\section{Power-law transfer curve from an exponential trap tail}

An $n$-channel silicon carbide MOSFET whose interface carries an exponential tail of electron traps has, under the premises below, a linear-region current that rises as a power of the overdrive. The exponent is the ratio of two temperatures: the characteristic temperature $T_t$ of the tail and the device temperature $T$. The derivation counts trapped and free electrons at a common Fermi level, eliminates that level, and inserts the gate charge.

\subsection{Premises and conventions}

The elementary charge is $q>0$, and $n$ and $n_t$ are the free and trapped electron densities per unit interface area. Energies $\varepsilon$ are measured from the bottom of the lowest channel subband, so trap levels have $\varepsilon<0$. The Fermi level lies at $\varepsilon=\mu$. Two dimensionless quantities are used throughout:
\begin{equation}
\eta=\frac{\mu}{kT},\qquad r=\frac{T_t}{T}.
\end{equation}

The premises are these.
\begin{enumerate}
\item The tail states are acceptor-like: neutral when empty, charged $-q$ when filled. Their density per area and energy is
\begin{equation}
D(\varepsilon)=D_0\,e^{\varepsilon/kT_t},\qquad \varepsilon<0,\qquad T_t>T .
\end{equation}
\item Free electrons occupy one parabolic subband with valley number $\nu$, spin degeneracy 2 and density-of-states mass $m_d$ per valley. The subband bottom keeps a fixed energy relative to the tail.
\item Traps and channel are in equilibrium at each gate voltage, and a trap is filled with the Fermi probability, with degeneracy factor 1.
\item The free electrons are nondegenerate: $e^{\eta}\ll1$.
\item Trapping dominates: $r\,n\ll n_t$.
\item The drift mobility $\mu_0$ of the free electrons is constant, and trapped electrons carry no current.
\item The current is taken to first order in the drain voltage $V_D$.
\item Over every part of the gate-voltage window considered, $s$ times the change of surface potential is small compared with the change of the overdrive $V_{ov}$. Step 4 defines $V_{ov}$ and the factor $s=1+C_d/C_{ox}$, which contains the depletion and oxide capacitances.
\end{enumerate}

\subsection{Step 1: free electrons}

A parabolic subband has $\varepsilon=\hbar^2k_\parallel^2/2m_d$, where $k_\parallel$ is the wave number in the interface plane. The number of states per area with wave number between $k_\parallel$ and $k_\parallel+dk_\parallel$ is
\begin{equation}
2\nu\,\frac{2\pi k_\parallel\,dk_\parallel}{(2\pi)^2}
=\frac{\nu k_\parallel\,dk_\parallel}{\pi}
=\frac{\nu m_d}{\pi\hbar^2}\,d\varepsilon .
\end{equation}
The density of states is therefore independent of energy. Multiplication by the Fermi function and integration give
\begin{equation}
n=\frac{\nu m_d}{\pi\hbar^2}\int_0^\infty\frac{d\varepsilon}{1+e^{(\varepsilon-\mu)/kT}}
=N_2\ln(1+e^{\eta}),\qquad
N_2=\frac{\nu m_d kT}{\pi\hbar^2}.
\end{equation}
For $u>0$ the inequalities $u-u^2/2<\ln(1+u)<u$ hold. With $u=e^\eta$, replacing the logarithm by $e^\eta$ thus makes an error below the fraction $e^\eta/2$ of $N_2e^\eta$. Under premise 4,
\begin{equation}
n=N_2\,e^{\eta}. \label{free}
\end{equation}

\subsection{Step 2: trapped electrons}

The trapped density is the tail weighted with its occupation:
\begin{equation}
n_t=D_0\int_{-\infty}^{0}\frac{e^{\varepsilon/kT_t}}{1+e^{(\varepsilon-\mu)/kT}}\,d\varepsilon .
\end{equation}
The substitution $x=(\varepsilon-\mu)/kT$ gives $d\varepsilon=kT\,dx$ and $\varepsilon/kT_t=(x+\eta)/r$. Hence
\begin{equation}
n_t=D_0kT\,e^{\eta/r}\int_{-\infty}^{-\eta}\frac{e^{x/r}}{1+e^{x}}\,dx . \label{finite}
\end{equation}
The integrand falls as $e^{-(1-1/r)x}$ at large positive $x$, because $r>1$. The integral up to $+\infty$ therefore converges. The part added by this extension obeys
\begin{equation}
\int_{-\eta}^{\infty}\frac{e^{x/r}}{1+e^x}\,dx
<\int_{-\eta}^{\infty}e^{-(1-1/r)x}\,dx
=\frac{e^{(1-1/r)\eta}}{1-1/r}. \label{remainder}
\end{equation}
It vanishes as $\eta\to-\infty$, so the extension is justified when the Fermi level is far enough below the subband.

The complete integral follows from $t=e^x/(1+e^x)$. This substitution has $e^x=t/(1-t)$ and $dx=dt/[t(1-t)]$, while $1/(1+e^x)=1-t$. Therefore
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{x/r}}{1+e^x}\,dx
=\int_0^1 t^{1/r-1}(1-t)^{-1/r}\,dt
=\Gamma\!\left(\tfrac1r\right)\Gamma\!\left(1-\tfrac1r\right)
=\frac{\pi}{\sin(\pi/r)} .
\end{equation}
The second equality is Euler's beta integral, and the third is the reflection formula of the gamma function. Both hold here because $0<1/r<1$. With $kT=kT_t/r$ the trapped density becomes
\begin{equation}
n_t=N_t^{*}\,e^{\eta/r},\qquad
N_t^{*}=D_0kT_t\,\frac{\pi/r}{\sin(\pi/r)} . \label{trapped}
\end{equation}

The exponent in (\ref{trapped}) is $\eta/r=\mu/kT_t$. Trapped charge thus follows the Fermi level on the energy scale $kT_t$, whereas free charge follows it on the smaller scale $kT$. This difference in scales is the origin of the power law.

\subsection{Step 3: elimination of the Fermi level}

Equation (\ref{trapped}) gives $e^{\eta}=(n_t/N_t^{*})^{r}$. Insertion into (\ref{free}) yields
\begin{equation}
n=N_2\left(\frac{n_t}{N_t^{*}}\right)^{T_t/T}. \label{elim}
\end{equation}
The depth of the Fermi level below the subband is
\begin{equation}
-\mu=kT_t\ln\frac{N_t^{*}}{n_t}.
\end{equation}
Doubling the trapped density raises the Fermi level by $kT_t\ln2$. This multiplies the free density by $e^{(T_t/T)\ln2}=2^{r}$, in agreement with (\ref{elim}).

\subsection{Step 4: the gate charge}

Let $C_{ox}$ be the oxide capacitance per area, $\psi_s$ the surface potential, and $Q_d(\psi_s)$ the magnitude of the depletion charge per area. The flat-band voltage $V_{FB}$ includes the effect of fixed charge. Gauss's law at the interface and the sum of potential drops from gate to body give
\begin{equation}
V_G=V_{FB}+\psi_s+\frac{Q_d(\psi_s)+q(n+n_t)}{C_{ox}} .
\end{equation}
Define the overdrive by the charge that the oxide field supports in the channel and the tail:
\begin{equation}
V_{ov}=\frac{q(n+n_t)}{C_{ox}} . \label{vov}
\end{equation}
Choose a reference point in the window, with surface potential $\psi^{*}$, and set $V_T=V_{FB}+\psi^{*}+Q_d(\psi^{*})/C_{ox}$. With the depletion capacitance $C_d=dQ_d/d\psi_s$ taken constant over the window,
\begin{equation}
V_G-V_T=V_{ov}+s\,(\psi_s-\psi^{*}),\qquad s=1+\frac{C_d}{C_{ox}} . \label{gate}
\end{equation}
Premise 8 removes the last term, so $V_{ov}=V_G-V_T$. Premise 5 removes $n$ from (\ref{vov}), because $r>1$ makes $n\ll n_t$ follow from $rn\ll n_t$. Then
\begin{equation}
n_t=\frac{C_{ox}V_{ov}}{q},\qquad
n=N_2\left(\frac{C_{ox}V_{ov}}{qN_t^{*}}\right)^{T_t/T}. \label{nV}
\end{equation}
The free density therefore scales as $V_{ov}^{T_t/T}$ at fixed temperature.

\subsection{Step 5: current and field-effect mobility}

Let the channel have width $W$ and length $L$. The current is driven by the gradient of the electron quasi-Fermi level, which changes by $qV_D$ from source to drain. To first order in $V_D$, the density multiplying this gradient is the equilibrium density $n$, which is uniform along the channel. The current magnitude is
\begin{equation}
I_D=\frac{W}{L}\,q\mu_0nV_D
=\frac{W}{L}\,q\mu_0N_2V_D\left(\frac{C_{ox}V_{ov}}{qN_t^{*}}\right)^{T_t/T}. \label{current}
\end{equation}
The field-effect mobility is defined by the transconductance $g_m=dI_D/dV_G$ at fixed $V_D$:
\begin{equation}
\mu_{FE}=\frac{L}{W C_{ox}V_D}\,g_m .
\end{equation}
Premise 8 gives $dV_G=dV_{ov}$. Differentiation of (\ref{current}) multiplies the current by $r/V_{ov}$, so
\begin{equation}
\mu_{FE}=\mu_0\,r\,\frac{qn}{C_{ox}V_{ov}}
=\mu_0\,\frac{T_t}{T}\,\frac{N_2}{N_t^{*}}
\left(\frac{C_{ox}V_{ov}}{qN_t^{*}}\right)^{T_t/T-1}. \label{mufe}
\end{equation}
This is the required scaling,
\begin{equation}
I_D\propto V_{ov}^{T_t/T},\qquad \mu_{FE}\propto V_{ov}^{T_t/T-1}.
\end{equation}
Since $r>1$, the field-effect mobility rises with overdrive although the drift mobility is constant. The rise comes from the growing share of added electrons that remain free.

\subsection{Corrections to the two scaling laws}

\paragraph{Free charge in the gate balance.}
Let $N=n+n_t$ and $\rho=n/n_t$. Equation (\ref{elim}) gives $dn/dn_t=rn/n_t=r\rho$. Since $dN=dn+dn_t$,
\begin{equation}
\frac{dn}{dN}=\frac{r\rho}{1+r\rho},\qquad
\frac{d\ln n}{d\ln N}=\frac{r(1+\rho)}{1+r\rho}. \label{corr}
\end{equation}
The first expression times $\mu_0$ is the field-effect mobility with free charge retained. Its leading term for $r\rho\ll1$ is (\ref{mufe}). The condition for the mobility law is thus $r\rho\ll1$, which is stricter than $\rho\ll1$.

The ratio $\rho$ itself grows as $V_{ov}^{r-1}$ by (\ref{nV}). A chosen tolerance on $r\rho$ therefore sets an upper overdrive. For a tolerance of one tenth it is
\begin{equation}
V_{1/10}=\frac{qN_t^{*}}{C_{ox}}
\left(\frac{N_t^{*}}{10\,r\,N_2}\right)^{1/(r-1)}. \label{vmax}
\end{equation}

\paragraph{Finite top of the tail.}
Division of (\ref{remainder}) by the complete integral bounds the excess of (\ref{trapped}) over (\ref{finite}), as a fraction of (\ref{trapped}):
\begin{equation}
\delta=\frac{\sin(\pi/r)}{\pi(1-1/r)}\,e^{(1-1/r)\eta}. \label{delta}
\end{equation}
The states above $\varepsilon=0$, which the extension added, thus hold less than the fraction $\delta$ of $N_t^{*}e^{\eta/r}$.

\paragraph{Surface potential.}
The Fermi level rises relative to the subband by $q$ times the increase of $\psi_s$. From (\ref{trapped}) and $n_t\propto V_{ov}$,
\begin{equation}
\psi_s-\psi^{*}=\frac{kT_t}{q}\ln\frac{V_{ov}}{V^{*}},
\end{equation}
where $V^{*}$ is the overdrive at the reference point. Equation (\ref{gate}) then gives
\begin{equation}
\frac{dV_G}{dV_{ov}}=1+\frac{s\,kT_t}{qV_{ov}} . \label{surf}
\end{equation}
The second term is the ratio of $s\,d\psi_s$ to $dV_{ov}$, so premise 8 requires $V_{ov}\gg s\,kT_t/q$. If the second term is retained, the transconductance and $\mu_{FE}$ are divided by the factor (\ref{surf}).

\subsection{Reading the exponent from a transfer curve}

A log-log plot of $I_D$ against $V_{ov}$ has slope $r$, but it needs a value of $V_T$. Suppose a wrong threshold is used, so that the plotted overdrive is $V'=V_{ov}+\Delta$ with constant $\Delta$. Since $dV'=dV_{ov}$, the plotted slope is
\begin{equation}
\frac{d\ln I_D}{d\ln V'}=r\,\frac{V'}{V_{ov}}
=r\left(1+\frac{\Delta}{V_{ov}}\right).
\end{equation}
A threshold set too low makes $\Delta>0$ and raises the apparent exponent. A threshold set too high lowers it.

The ratio of current to transconductance determines both unknowns together. From $g_m=rI_D/V_{ov}$,
\begin{equation}
\frac{I_D}{g_m}=\frac{V_G-V_T}{r}. \label{ratio}
\end{equation}
Plotted against $V_G$, this ratio is a straight line with slope $1/r=T/T_t$ and voltage-axis intercept $V_T$. The factors $W/L$, $\mu_0$ and $V_D$ cancel. The tail temperature follows as $T_t=rT$.

\subsection{Numerical illustration: a model 4H-SiC channel}

The device temperature is 250~K, the gate oxide is 50~nm thick, and the two overdrives are 2~V and 4~V. The drain voltage is 0.01~V and $W/L=$ 10. The channel is represented by a model with the following assumed parameters:
\begin{itemize}
\item tail temperature $T_t=$ 700~K and edge density $D_0=$ 2 × 10¹⁴~cm$^{-2}$\,eV$^{-1}$;
\item product $\nu m_d=$ 1 electron mass;
\item drift mobility $\mu_0=$ 50~cm$^2$\,V$^{-1}$\,s$^{-1}$;
\item relative oxide permittivity 3.9 and capacitance ratio $C_d/C_{ox}=$ 0.5.
\end{itemize}
The results belong to this model.

The exponent is $r=$ 2.80, and the tail energy is $kT_t=$ 60.3~meV. The remaining constants are
$C_{ox}=$ 6.91 × 10⁻⁸~F\,cm$^{-2}$,
$N_2=$ 9.00 × 10¹²~cm$^{-2}$ and
$N_t^{*}=$ 1.50 × 10¹³~cm$^{-2}$.
Equations (\ref{nV}), (\ref{current}) and (\ref{mufe}) then give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Overdrive (V) & 2 & 4\\
\hline
$n_t$ (cm$^{-2}$) & 8.62 × 10¹¹ & 1.72 × 10¹²\\
$n$ (cm$^{-2}$) & 3.01 × 10⁹ & 2.10 × 10¹⁰\\
$-\mu$ (meV) & 172 & 131\\
$I_D$ (A) & 2.41 × 10⁻⁹ & 1.68 × 10⁻⁸\\
$\mu_{FE}$ (cm$^2$\,V$^{-1}$\,s$^{-1}$) & 0.489 & 1.70\\
$r\rho$ & 0.00978 & 0.0341\\
\hline
\end{tabular}
\end{center}

Between the two overdrives the current grows by the factor 6.96, and the field-effect mobility by the factor 3.48. These factors equal $(V_b/V_a)^r$ and $(V_b/V_a)^{r-1}$, where $V_a$ and $V_b$ are the lower and upper overdrives.

The current rises more steeply with overdrive in a colder device than in a warmer one, as the log-log plot of (\ref{current}) at three device temperatures shows. The tail temperature of 700~K, the drift mobility of 50~cm$^2$\,V$^{-1}$\,s$^{-1}$, the drain voltage of 0.01~V and the other model parameters are held fixed. Each curve is a straight line of slope $T_t/T$, which increases from 2.80 at 250~K to 4.67 at 150~K.

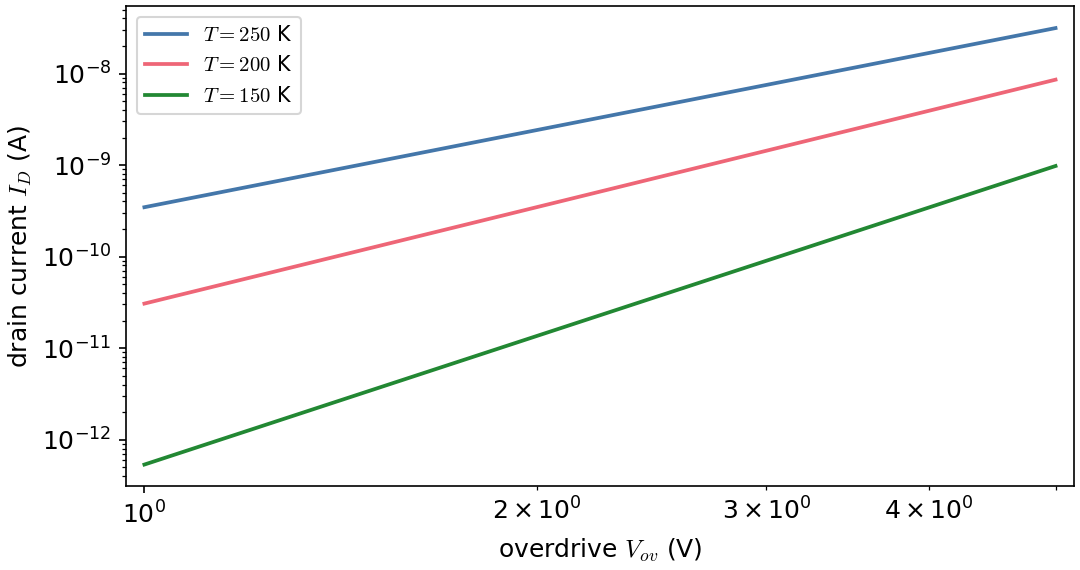

The premises can be checked at the upper overdrive, where free charge and the top of the tail matter more. There $e^\eta=$ 0.00233, $r\rho=$ 0.0341, and the bound (\ref{delta}) is $\delta=$ 0.00906. Equation (\ref{vmax}) places the one-tenth tolerance on $r\rho$ at 7.28~V.

The lower limit of the trap integral can be checked with the 4H-SiC band gap, 3.26~eV (compiled value, Deguchi 2016, temperature not stated). The subband bottom lies no lower than the conduction-band edge at the interface. Tail states below the valence-band edge would therefore hold at most $D_0kT_te^{-E_g/kT_t}$ electrons per area. Relative to $n_t$ at the lower overdrive, this is 4.7 × 10⁻²³, so extending the integral to $-\infty$ is justified.

A joint check of the charge approximations restores the Fermi integral for free electrons and the finite upper limit in (\ref{finite}):
\begin{equation}
V_{ov}=\frac{q}{C_{ox}}\left[N_2\ln(1+e^\eta)
+D_0kT\,e^{\eta/r}\int_{-\infty}^{-\eta}\frac{e^{x/r}}{1+e^x}\,dx\right].
\end{equation}
At the two values of $\eta$ from the power law, this balance requires 2.002~V and 4.012~V. The mean logarithmic slope of $n=N_2\ln(1+e^\eta)$ against these overdrives is 2.79, compared with $r=$ 2.80.

The surface potential adds to the gate swing. Integration of (\ref{surf}) between the two overdrives gives a swing of 2.06~V, compared with 2~V of oxide-supported overdrive. Retaining this effect divides $\mu_{FE}$ by 1.045 at the lower overdrive and by 1.023 at the upper one.